# The antisymmetric valence gap at X in zinc blende

In diamond the two lowest levels at the zone-boundary point X coincide. In zinc blende, where the two atoms of the cell differ, they separate. The problems below build this gap from six plane waves. At each **Predict** line, pause and commit to an answer before reading on.

**Conventions.** The cubic lattice constant is $a$, and wave vectors are given in units of $2\pi/a$. The potential is local, a sum of spherical atomic potentials, and spin-orbit coupling is left out. The group-III atom sits at $-\boldsymbol\tau$ and the group-V atom at $+\boldsymbol\tau$, with $\boldsymbol\tau=(a/8)(1,1,1)$. With $\Omega=a^3/4$ the volume of the primitive cell, the form factors are

$$v_j(G)=\frac{2}{\Omega}\int v_j(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r,\qquad V^S=\tfrac12(v_{III}+v_V),\qquad V^A=\tfrac12(v_{III}-v_V).$$

A subscript 3, 4 or 8 on $V^S$ or $V^A$ gives $|\mathbf G|^2$ in units of $(2\pi/a)^2$.

## Problem 1. Waves and Fourier coefficients

Find the six plane waves of lowest kinetic energy at $X=(0,0,1)$, and the Fourier coefficients $V_{\mathbf G}$ of the potential.

**Solution.** The waves have $\mathbf K=X+\mathbf G$, where the components of $\mathbf G$ are all even or all odd. The lowest are $001$ and $00\bar1$, with $K^2=1$. Next come $110$, $\bar1\bar10$, $1\bar10$ and $\bar110$, with $K^2=2$. The shell after that has $K^2=5$ and is left out of the model. The two retained shells are separated by

$$\delta=\frac{\hbar^2}{2m}\left(\frac{2\pi}{a}\right)^2 .$$

For $\mathbf G=(h,k,l)$ the phase is $\mathbf G\cdot\boldsymbol\tau=n\pi/4$ with $n=h+k+l$. Adding the two atoms gives

$$V_{\mathbf G}=\tfrac12\left(v_{III}e^{in\pi/4}+v_Ve^{-in\pi/4}\right)=V^S\cos\frac{n\pi}{4}+iV^A\sin\frac{n\pi}{4}.$$

The matrix element between two waves is $\langle\mathbf K|V|\mathbf K'\rangle=V_{\mathbf K-\mathbf K'}$. Energies are measured from the kinetic energy of $001$ plus the average potential.

## Problem 2. The direct coupling

**Predict:** which part of the potential, symmetric or antisymmetric, connects $001$ to $00\bar1$ directly?

**Solution.** The difference of the two waves is $\mathbf G=(0,0,2)$, so $n=2$. The cosine vanishes and the sine is 1:

$$\langle001|V|00\bar1\rangle=iV_4^A .$$

The antisymmetric part alone acts. To first order the degenerate pair splits into levels at $\pm V_4^A$, a gap of $2|V_4^A|$.

## Problem 3. The detours

The pair is also connected through the four waves at energy $\delta$. Find this contribution to second order in the potential, taking all its Fourier coefficients small compared with $\delta$.

**Predict:** in diamond $V^A=0$, yet each detour has a nonzero amplitude when $V_3^S\neq0$. What must their sum be if the pair stays degenerate?

**Solution.** Write $S=V_3^S$ and $A=V_3^A$. Each detour multiplies two coefficients of the $\{111\}$ type.

| Intermediate wave | From $001$ | To $00\bar1$ | Product |
|---|---|---|---|
| $110$ | $(S-iA)/\sqrt2$ | $-(S-iA)/\sqrt2$ | $-(S-iA)^2/2$ |
| $\bar1\bar10$ | $-(S-iA)/\sqrt2$ | $(S-iA)/\sqrt2$ | $-(S-iA)^2/2$ |
| $1\bar10$ | $(S+iA)/\sqrt2$ | $(S+iA)/\sqrt2$ | $(S+iA)^2/2$ |
| $\bar110$ | $(S+iA)/\sqrt2$ | $(S+iA)/\sqrt2$ | $(S+iA)^2/2$ |

The products add to

$$(S+iA)^2-(S-iA)^2=4iSA .$$

For $A=0$ the detours cancel, as the degeneracy requires. Second-order degenerate perturbation theory divides the sum by $0-\delta$. The effective coupling is therefore

$$iM,\qquad M=V_4^A-\frac{4V_3^SV_3^A}{\delta}.$$

Both waves also receive the same diagonal shift, $-2(S^2+A^2)/\delta$, which leaves their separation unchanged. The two-by-two matrix with off-diagonal elements $\pm iM$ has eigenvalues $\pm M$ about this shift. The levels, labelled $X_1$ and $X_3$ in zinc blende, are thus separated by

$$\boxed{\;\Delta^{(2)}=2\left|V_4^A-\frac{4V_3^SV_3^A}{\delta}\right|\;}$$

Multiplying both antisymmetric coefficients by a common factor multiplies $\Delta^{(2)}$ by its modulus. If $V_3^S<0$ and both antisymmetric coefficients are positive, the two terms reinforce each other.

## Problem 4. The six-wave model without perturbation theory

Drop the assumption that the potential is weak, and solve the six-wave matrix in closed form.

**Predict:** the matrix is six by six. How small can its blocks become when the right combinations of waves are chosen?

**Solution.** Let $\sigma=\pm1$ and define

$$\phi_\sigma=\frac{|001\rangle-i\sigma|00\bar1\rangle}{\sqrt2},\qquad
p_\sigma=\frac{|110\rangle-|\bar1\bar10\rangle-i\sigma\left(|1\bar10\rangle+|\bar110\rangle\right)}{2}.$$

The coefficients of Problem 1 give

$$\langle001|V|p_\sigma\rangle=\frac{(1-i\sigma)(S+\sigma A)}{\sqrt2},\qquad
\langle00\bar1|V|p_\sigma\rangle=-\frac{(1+i\sigma)(S+\sigma A)}{\sqrt2}.$$

Combining them yields $\langle\phi_\sigma|V|p_\sigma\rangle=(1-i\sigma)(S+\sigma A)$ and $\langle\phi_{-\sigma}|V|p_\sigma\rangle=0$. The diagonal energies are $\sigma V_4^A$ for $\phi_\sigma$ and $\delta+V_8^S+2\sigma V_4^A$ for $p_\sigma$. The two remaining combinations, $|110\rangle+|\bar1\bar10\rangle$ and $|1\bar10\rangle-|\bar110\rangle$, decouple as a degenerate pair at $\delta-V_8^S$.

So no block is larger than two by two. The lower root of each $\sigma$ block is

$$E_\sigma=\tfrac12\left[\delta+V_8^S+3\sigma V_4^A-\sqrt{(\delta+V_8^S+\sigma V_4^A)^2+8(V_3^S+\sigma V_3^A)^2}\,\right],$$

and the gap is $\Delta=|E_+-E_-|$. Reversing the sign of both antisymmetric coefficients exchanges $E_+$ and $E_-$. Hence $E_+-E_-$ is odd in the antisymmetric potential, and it vanishes in diamond. Expanding it to second order in the whole potential returns $2M$, the result of Problem 3.

## Problem 5. A strong symmetric potential

Suppose that the antisymmetric part is weak but the symmetric part is not. Is the gap still linear in the antisymmetric potential, and with what coefficients?

**Solution.** Assume $\delta+V_8^S>0$ and set $R=\sqrt{(\delta+V_8^S)^2+8(V_3^S)^2}$. To first order in the antisymmetric coefficients, the square root in $E_\sigma$ is

$$R+\frac{\sigma}{R}\left[(\delta+V_8^S)V_4^A+8V_3^SV_3^A\right].$$

Subtracting the two levels gives

$$\Delta^{\rm lin}=\left|V_4^A\left(3-\frac{\delta+V_8^S}{R}\right)-\frac{8V_3^SV_3^A}{R}\right| .$$

The gap remains linear, with coefficients that now depend on the symmetric potential. When that potential is weak too, $R\to\delta$ and the boxed formula returns.

## Problem 6. Models with the GaP and AlAs arrangements

Consider two model crystals. Model P has the site arrangement of GaP, with Ga at $-\boldsymbol\tau$ and P at $+\boldsymbol\tau$. Model Q has that of AlAs, with Al at $-\boldsymbol\tau$ and As at $+\boldsymbol\tau$. Every parameter is assumed, so the gaps found below belong to the models and are not values for the two compounds.

Both models have the assumed values $a=$ 0.55 nm, $V_3^S=$ −3.0 eV and $V_8^S=$ 0.4 eV. The assumed antisymmetric coefficients are $V_3^A=$ 1.6 eV and $V_4^A=$ 1.0 eV in model P, and $V_3^A=$ 0.8 eV and $V_4^A=$ 0.5 eV in model Q. Find the gaps.

**Predict:** the antisymmetric coefficients of Q are half those of P. Will the gap of the full six-wave model be halved as well?

**Solution.** The kinetic separation is $\delta=$ 4.97 eV, and the three expressions give:

| Gap in eV | Model P | Model Q |
|---|---|---|
| Second order, $\Delta^{(2)}$ | 9.72 | 4.86 |
| Linear in $V^A$, $\Delta^{\rm lin}$ | 6.29 | 3.14 |
| Full six-wave model, $\Delta$ | 6.11 | 3.12 |

The first two rows are halved from P to Q. The full gap is not quite halved: the ratio of P to Q is 1.96, slightly below 2.

The second-order formula overestimates the six-wave gap in both models. Its premise fails here, since $|V_3^S|/\delta=$ 0.60 is not small. The linear formula, which keeps the symmetric potential to all orders within the six waves, exceeds the full gap by 2.9 percent in P and 0.70 percent in Q.

The plot below shows the three gaps as $V_3^S$ varies between −3.0 eV, the value in model P, and zero, with $a=$ 0.55 nm, $V_8^S=$ 0.4 eV, $V_3^A=$ 1.6 eV and $V_4^A=$ 1.0 eV held fixed. As the symmetric potential grows strong, the six-wave curve flattens and the straight second-order line runs far above it. The linear formula follows the bend and stays close to the full gap over the whole range.

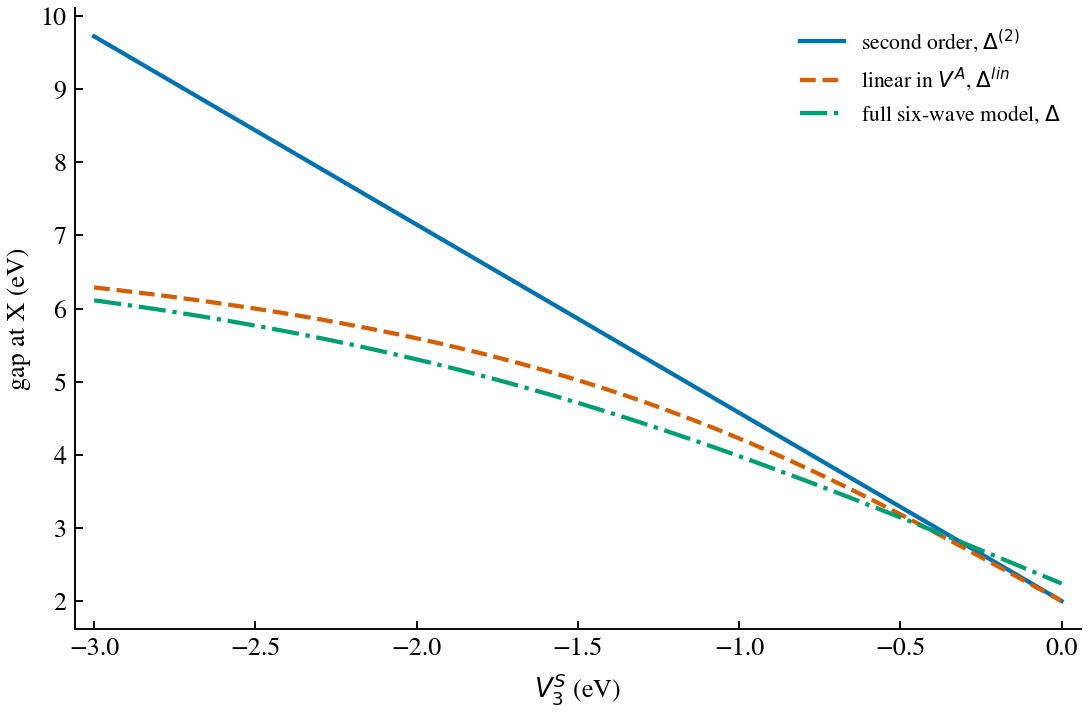

In both models $E_+$ and $E_-$ are the two lowest levels at X. With eight valence electrons per primitive cell filling the four lowest bands, both levels are occupied. The splitting is therefore a gap within the valence bands, and it is opened by the difference between the two atoms.